Zero-bandwidth configuration mixing for core-level spectra

Two photoemission lines can come from a single core level when the core hole rearranges two mixed valence configurations. This section derives the line positions and intensities for an f shell coupled to a filled ligand shell, and the relation of the intensities to the configuration weights of the ground state.

Premises and conventions

1. The f shell has N degenerate spin-orbitals f_ν of energy ε_f. Each couples with the same amplitude V > 0 to one ligand spin-orbital v_ν. All ligand orbitals have the same energy ε_v; this is the zero-bandwidth limit.

2. There are N valence electrons, so the ligand shell is full when the f shell is empty. The f–f repulsion is taken to infinity, which excludes states with two or more f electrons.

3. A core orbital c of energy ε_c is full before photoemission and empty afterwards. The hole lowers the energy of each f electron by U_fc > 0 and leaves V unchanged. It has no internal structure.

4. The sudden approximation holds: the photoelectron does not interact with the system it leaves, and its dipole matrix element M is the same for all final states.

With n_c = c†c, and within the space allowed by premise 2, the Hamiltonian is

H = ε_v Σ_ν v_ν†v_ν + ε_f Σ_ν f_ν†f_ν + V Σ_ν (f_ν†v_ν + v_ν†f_ν) + ε_c n_c − U_fc (1 − n_c) Σ_ν f_ν†f_ν.

Reduction to two configurations

Let |0⟩ be the state with the ligand shell full and the f shell empty. The hybridisation term acting on it gives V Σ_ν f_ν†v_ν|0⟩. The N states in this sum are orthonormal, so the sum has norm √N, and the normalised f¹ state is

|1⟩ = N^(−1/2) Σ_ν f_ν†v_ν|0⟩.

Hence ⟨1|H|0⟩ = √N V. Acting on |1⟩, the hybridisation term can return the f electron to its own ligand hole, which gives √N V|0⟩, or create a second f electron, which premise 2 forbids. The states |0⟩ and |1⟩ therefore form a closed space. The other N − 1 combinations of the states f_ν†v_ν|0⟩, orthogonal to |1⟩, do not couple to |0⟩.

Measure valence energies from Nε_v and write W = √N V. Moving one electron from the ligand to the f shell costs δ, where

δ_i = ε_f − ε_v before photoemission,
δ_f = δ_i − U_fc with the core hole.

In the basis (|0⟩, |1⟩) both valence Hamiltonians have the form

h(δ) = [[0, W], [W, δ]].

Diagonalisation

Define R = √(δ² + 4W²) and an angle θ between 0 and π/2 by

cos 2θ = δ/R, sin 2θ = 2W/R.

These give tan 2θ = 2√N V/δ. The cosine and sine together fix the branch, also when δ is negative. Substitution gives

h(δ) = δ/2 + (R/2) [[−cos 2θ, sin 2θ], [sin 2θ, cos 2θ]].

Apply the last matrix, without its factor R/2, to the vector (cos θ, −sin θ). The components of the result are

−cos 2θ cos θ − sin 2θ sin θ = −cos θ,
sin 2θ cos θ − cos 2θ sin θ = sin θ.

The vector is reproduced with the factor −1. The orthogonal vector (sin θ, cos θ) has the factor +1, because the matrix has zero trace. The eigenstates and energies are thus

|−⟩ = cos θ |0⟩ − sin θ |1⟩, E₋ = (δ − R)/2,
|+⟩ = sin θ |0⟩ + cos θ |1⟩, E₊ = (δ + R)/2.

Let θ_i, R_i and θ_f, R_f belong to δ_i and δ_f. The initial ground state is |g⟩ = cos θ_i |0⟩ − sin θ_i |1⟩, with configuration weights

w₀ = cos² θ_i, w₁ = sin² θ_i.

Since cot 2θ = δ/(2W) and δ_f < δ_i, the attraction of the hole implies θ_f > θ_i.

Line positions and intensities

By Fermi's golden rule and premise 4, the photocurrent at photon energy hν and photoelectron energy ε_k is proportional to

|M|² Σ_m |⟨m|c|g⟩|² δ_D(hν + E_g − ε_k − E_m),

where δ_D is the Dirac delta function, E_g and E_m are total energies, and m runs over the eigenstates with a core hole. Removing the core electron leaves the valence amplitudes unchanged up to a common sign. The relative intensities are therefore squared overlaps of valence states:

⟨−_f|g⟩ = cos θ_f cos θ_i + sin θ_f sin θ_i = cos(θ_f − θ_i),
⟨+_f|g⟩ = sin θ_f cos θ_i − cos θ_f sin θ_i = sin(θ_f − θ_i).

With the total intensity normalised to 1,

I₋ = cos²(θ_f − θ_i), I₊ = sin²(θ_f − θ_i).

The binding energy is B = hν − ε_k, with ε_k and ε_c measured from the same zero. Energy conservation gives

B∓ = −ε_c + (δ_f ∓ R_f)/2 − (δ_i − R_i)/2.

The line I₋ has the lower binding energy, and the separation is R_f. Since cos² x = (1 + cos 2x)/2, the definitions of the angles also give

I₋ = ½ [1 + (δ_i δ_f + 4W²)/(R_i R_f)].

When intensities equal configuration weights

Suppose first that the lower line is assigned to f⁰ and the upper line to f¹. The error of reading w₁ from the upper line is

I₊ − w₁ = sin²(θ_f − θ_i) − sin² θ_i = sin θ_f sin(θ_f − 2θ_i).

It vanishes at θ_f = 0, where the final states are the unmixed |−_f⟩ = |0⟩ and |+_f⟩ = |1⟩. It also vanishes at θ_f = 2θ_i, where the final states are mixed. For δ_i > 0 this second case follows from cot 4θ_i = (cot² 2θ_i − 1)/(2 cot 2θ_i), which gives δ_f = δ_i/2 − 2W²/δ_i, or

U_fc = δ_i/2 + 2W²/δ_i.

Equality thus does not require unmixed final states.

Now suppose that the lower line is assigned to f¹, the larger component of |−_f⟩ when δ_f < 0. Then

I₋ − w₁ = cos²(θ_f − θ_i) − sin² θ_i = cos θ_f cos(θ_f − 2θ_i).

For an attractive hole, θ_f − 2θ_i lies above −θ_i and below π/2, so both cosines are positive at finite U_fc. The lower line then overstates the f¹ weight. For U_fc → ∞ at fixed δ_i and W, θ_f → π/2, final-state mixing vanishes, and I₋ → w₁.

The centroid contains the initial weight for any final-state mixing. Completeness of the two final states gives

I₋B₋ + I₊B₊ = ⟨g|H_f|g⟩ − E_g = −ε_c − U_fc w₁,

where H_f is the Hamiltonian with the core hole. The last step holds because the initial and final Hamiltonians differ, on these valence states, by −ε_c − U_fc Σ_ν f_ν†f_ν.

Illustration: a model for La 3d photoemission from La₂O₃

Take the nominal initial configuration as f⁰ with a full ligand shell, and consider one La 3d core level. The f shell has N = 2(2·3 + 1) = 14 spin-orbitals. The assumed model parameters are V = 0.5 eV, δ_i = 10 eV and U_fc = 12 eV. The results below belong to this model.

The effective coupling is W = √N V = 1.87 eV, and the level difference with the core hole is δ_f = −2 eV. Its negative sign means that the hole has pulled f¹ below f⁰. The other quantities are

R_i = 10.7 eV, θ_i = 0.179 rad,
R_f = 4.24 eV, θ_f = 1.03 rad.

The ground state has f¹ weight w₁ = 0.0317. The two lines are

lower binding energy: B₋ + ε_c = −2.78 eV, I₋ = 0.434,
higher binding energy: B₊ + ε_c = 1.46 eV, I₊ = 0.566.

Their separation is 4.24 eV. The lower final state has f¹ weight sin² θ_f = 0.736, so its line would be labelled f¹. Its intensity is more than ten times the f¹ weight of the ground state. The centroid, by contrast, lies at −0.380 eV relative to −ε_c; division by −U_fc returns w₁ = 0.0317.

The comparison of line intensities with the initial f¹ weight is plotted here against U_fc, on a logarithmic intensity scale, with N = 14, V = 0.5 eV and δ_i = 10 eV held fixed. The upper line crosses w₁ at U_fc = 5.70 eV, where the final states are mixed, and lies far above it at larger U_fc. The lower line stays above w₁ throughout and approaches it only slowly as the attraction grows.

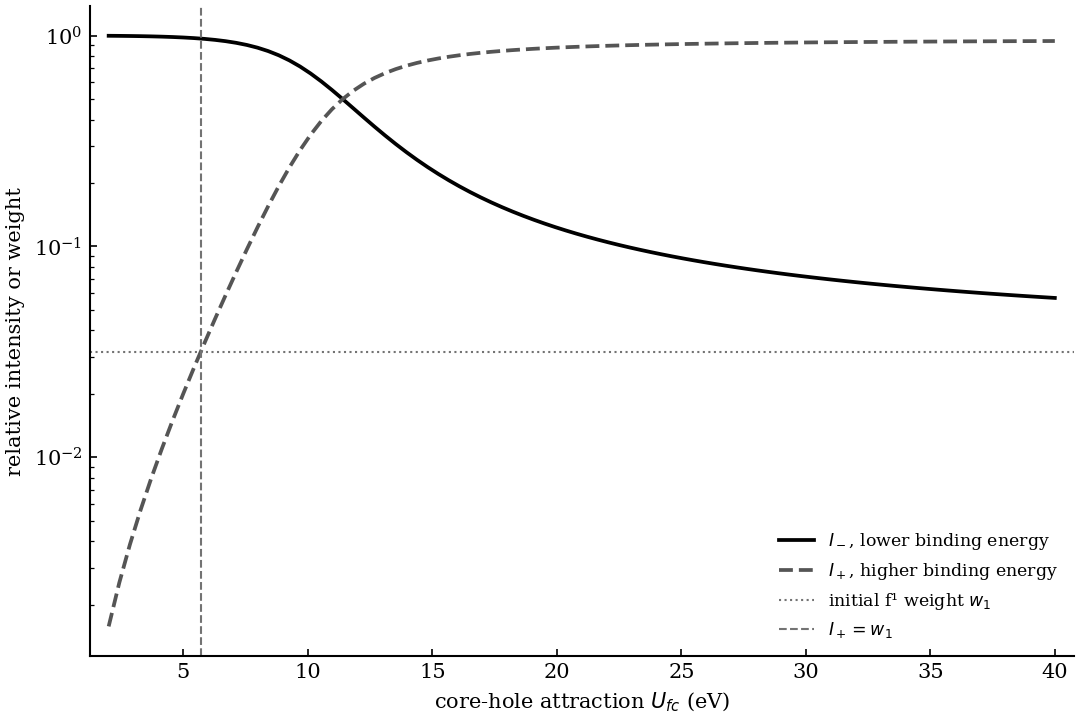

If the initial f shell is made strictly empty by setting θ_i = 0 while θ_f is kept, the intensities become I₋ = cos² θ_f = 0.264 and I₊ = sin² θ_f = 0.736. Two lines remain although w₁ = 0, because the state |0⟩ overlaps with both mixed final states. Restoring the initial mixing raises I₋ to 0.434: the f⁰ and f¹ contributions to its amplitude, cos θ_f cos θ_i and sin θ_f sin θ_i, have the same sign. In the upper line they have opposite signs, and I₊ falls to 0.566.